# Relativistic errors in Landau levels

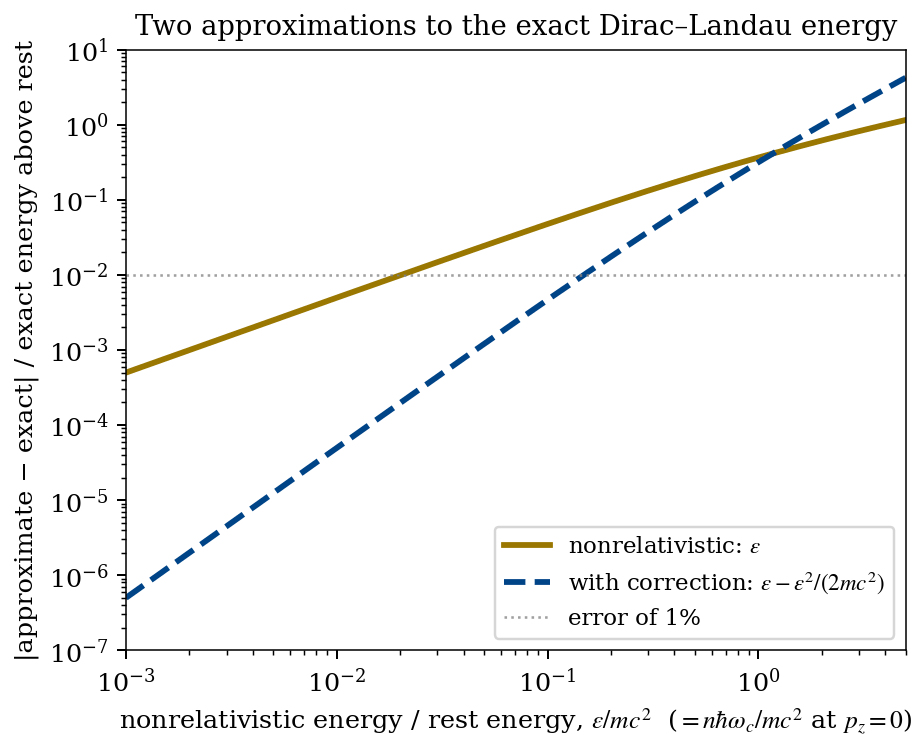

The levels are those of a free Dirac electron ($g=2$) in a uniform magnetic field. Measured from the rest energy $mc^2$, the exact energy is

$$K=mc^2\left(\sqrt{1+2x}-1\right),\qquad x=\frac{\varepsilon}{mc^2}.$$

Here $\varepsilon=n\hbar\omega_c+p_z^2/2m$ is the nonrelativistic energy, with level number $n$, cyclotron frequency $\omega_c$ and momentum $p_z$ along the field.

**1. What do the straight left-hand parts of the curves say about the terms left out?**

Follow each curve from $x=10^{-3}$ to $10^{-2}$. The olive curve climbs one decade and the blue dashed curve climbs two, so the relative errors grow as $x$ and $x^2$. The heights at the left edge supply the prefactors, and both are ½:

$$\eta_1\approx \frac{x}{2},\qquad \eta_2\approx\frac{x^2}{2}.$$

They agree because the expansion is $K/mc^2=x-\tfrac12x^2+\tfrac12x^3-\dots$, whose first two corrections have coefficients of equal size. At small $x$, the correction therefore multiplies the error by $x$ itself.

**2. How much farther does the correction let you go at a fixed tolerance?**

Read where each curve meets the dotted line, then square the blue reading. You land close to the olive one. The scaling laws explain this: for a tolerance $\eta$ the limits are $x_1\approx2\eta$ and $x_2\approx\sqrt{2\eta}$, so $x_2^2\approx x_1$.

The gain in range is $x_2/x_1\approx1/\sqrt{2\eta}$, about 7 at 1%. At a tolerance of 0.01% it is about 70. The stricter the demand, the more the single extra term is worth.

**3. Why do the curves cross where they do, and is that where the series stops converging?**

The plot shows magnitudes, but the two errors have opposite signs: $\varepsilon$ lies above the exact energy, and the corrected value lies below it. At the crossing, the exact energy must therefore be the midpoint of the two approximations:

$$\sqrt{1+2x}-1=x-\frac{x^2}{4}.$$

Adding 1 to both sides, squaring and dividing out $x^2$ leaves $x^2-8x+8=0$. The root that satisfies the original equation is $x=4-2\sqrt2\approx1.17$.

Convergence is a separate matter. The square root has a branch point at $x=-\tfrac12$, so the series converges only for $|x|\le\tfrac12$. The dashed curve passes $x=\tfrac12$ without a mark and still lies below the olive one. Between there and the crossing, the first correction improves the answer even though the full series diverges.

**4. An experiment measures the spacing between neighbouring levels, not their height. For $p_z=0$ in a field of 5.3 T, where $\hbar\omega_c/mc^2=1.2\times10^{-9}$, up to what energy does each approximation give the spacing to 1%?**

These levels have very large $n$, so the spacing is $\hbar\omega_c\,dK/d\varepsilon$, and its error follows from differentiating the error of the level. The *absolute* level errors grow as $\varepsilon^2$ and $\varepsilon^3$, one power faster than the relative errors plotted. Differentiation brings down factors of 2 and 3. For small $x$, the relative error of the spacing is thus

- twice the olive curve, $\approx x$;
- three times the dashed curve, $\approx\tfrac32x^2$.

A 1% spacing therefore requires a level error of 0.5% on the olive curve, but 0.33% on the dashed one. Find those heights, below the dotted line, and go down to the axis: $x\approx0.01$ and $x\approx0.08$. With $mc^2=511$ keV, the limits are about 5 keV and 41 keV, or $n\approx8\times10^6$ and $7\times10^7$.

The correction that improves the spacing has a classical meaning. Divided by $\hbar$, the spacing at large $n$ is the orbital frequency $\omega_c/\gamma$, where $\gamma=1+K/mc^2$. At $x=0.01$ the electron circles about 1% more slowly than $\omega_c$, while its level energy is only half a percent below the nonrelativistic value.